# Why extra donors do nothing at either edge of a tunnel barrier

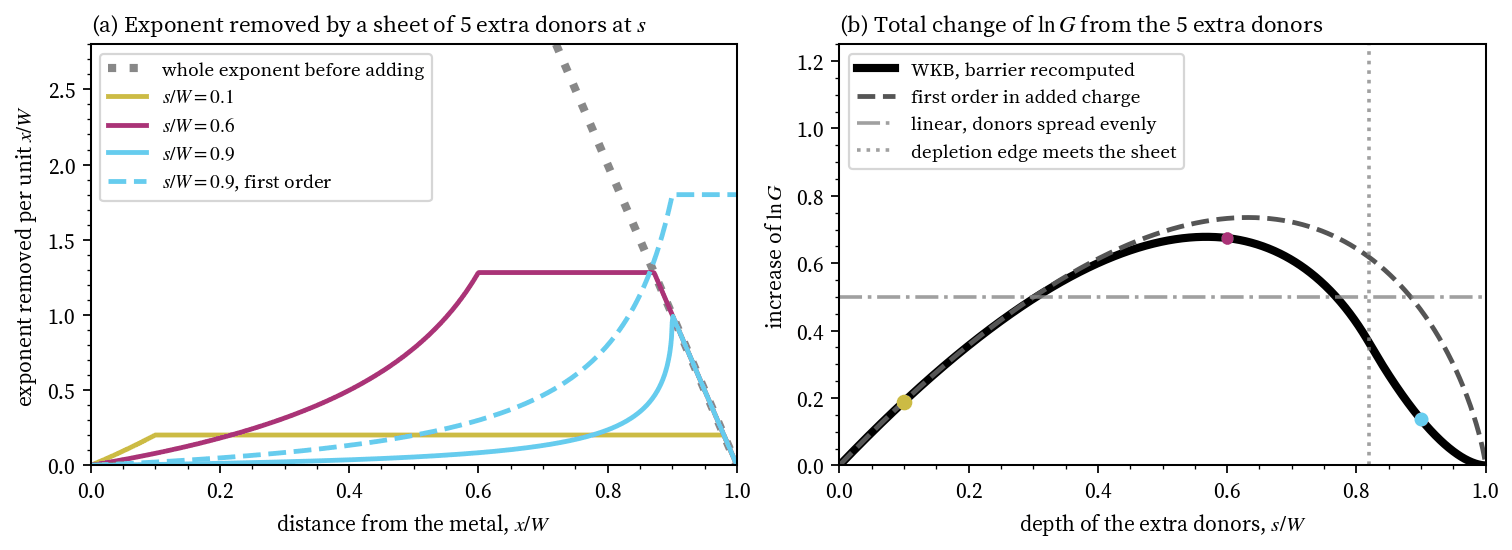

A metal contacts an n-type semiconductor, and electrons tunnel through the depletion layer between them. Before anything is added, the layer has width $W$ and holds 25 donors, smeared into a uniform charge. The conductance $G$ carries a factor $e^{-5}$. Five more donors now go in as a thin sheet at depth $s$, with the barrier height held fixed. The curves are WKB results for an electron at the bulk band edge.

The two panels form a pair common in transport and perturbation problems: a local contribution on the left, its integral on the right. Each solid curve in (a) encloses an area, and that area is the height of the dot of the same colour in (b). Try it with yellow: a plateau at about 0.2 over nearly the whole width, less a small corner at the left, gives roughly 0.19.

The black curve in (b) falls to zero at both ends. The curves in (a) show that it does so for two different reasons.

## Three shapes to recognise in panel (a)

**The ceiling.** The grey dotted line is the exponent originally present at each depth, proportional to $\sqrt{V}$, where $V$ is the barrier energy. No physical curve can rise above it. Where a solid curve runs along it, the barrier has been removed altogether.

**The plateau.** Beyond a fully depleted sheet, the barrier is the same parabola as before, ending sooner. Its square root is a straight line parallel to the old one, so the difference is constant. Since the grey line has slope $-10$, the plateau height divided by 10 is the retreat of the depletion edge, in units of $W$. Do this for the magenta curve, subtract the result from 1, and look at that position on the horizontal axis: it is where the plateau meets the grey line.

**The upward bend.** Between the metal and the sheet, the lowering of $V$ grows linearly with $x$, yet the magenta curve steepens. A small change in $V$ alters $\sqrt V$ by $\delta V/(2\sqrt V)$, so the same lowering removes more exponent where the barrier is already low.

## Two ways to vanish

Integrating Poisson's equation twice shows that the barrier height fixes the first moment of the depletion charge: the sum of charge times distance from the metal. Extra donors must therefore be paid for by giving up donors at the far edge.

Near the metal, the price is tiny. Five donors at $0.1W$ have moment $5\times0.1=0.5$, in units of one donor charge times $W$. At the far edge, where each donor has a moment close to 1, about 0.5 donor must be given up. That is $0.5/25=0.02$ of the width, and ten times this is the yellow plateau. As $s\to0$, the sheet loses its lever arm, the edge stops moving, and the effect disappears. All five donors are still depleted; their charge simply sits too close to the metal to matter.

Moving the sheet deeper raises the plateau but shortens it. This competition is why a maximum exists. Find it on the black curve: it lies beyond the middle of the layer, because the upward bend favours charge placed where the barrier is already low. Near this maximum, the five donors roughly double the conductance.

Now follow the light-blue solid curve. It has no plateau: it climbs to the grey line exactly at the sheet and then descends along it. The depletion edge has retreated to the sheet and stopped there. Moment counting tells how much of the sheet is in use. The slice from $0.9W$ to $W$ held 2.5 donors at a mean depth of $0.95W$, with moment $2.5\times0.95=2.375$. To replace it, a sheet at $0.9W$ needs only

$$\frac{2.375}{0.9}\approx2.6$$

uncovered donors. The charge of the other 2.4 remains neutralised by electrons. The dotted vertical line in (b) marks where this partial use begins.

As $s\to W$, there is ever less slice to replace, so the uncovered part of the sheet shrinks to nothing. Each donor that is uncovered also has less and less effect, because its charge replaces charge that was almost at the same place. Two vanishing factors multiply, and the black curve meets the axis nearly flat.

The dashed curve in (b) keeps only the second factor. First-order theory leaves all five donors uncovered at any depth, so it comes down to zero steeply. Its failure is visible in (a), where the light-blue dashed curve breaks through the ceiling and removes exponent that was never there.

Would cutting it off at the ceiling repair it? Compare areas to the right of $x=0.9W$. The dashed curve claims $0.1\times1.8=0.18$, while the triangle under the grey line holds $\tfrac12\times0.1\times1.0=0.05$. The excess there is 0.13, but the two curves in (b) differ by about 0.32 at this depth. Most of the error therefore lies between the metal and the sheet, where the dashed curve stays below the ceiling over most of the range and still runs well above the solid one. Two mistakes put it there. It counts five uncovered donors instead of 2.6, and it treats the donors given up in exchange as if they all sat at $W$, $0.1W$ beyond the sheet, when on average they sat only $0.05W$ beyond it. Each mistake nearly doubles the calculated lowering of $V$ in this region.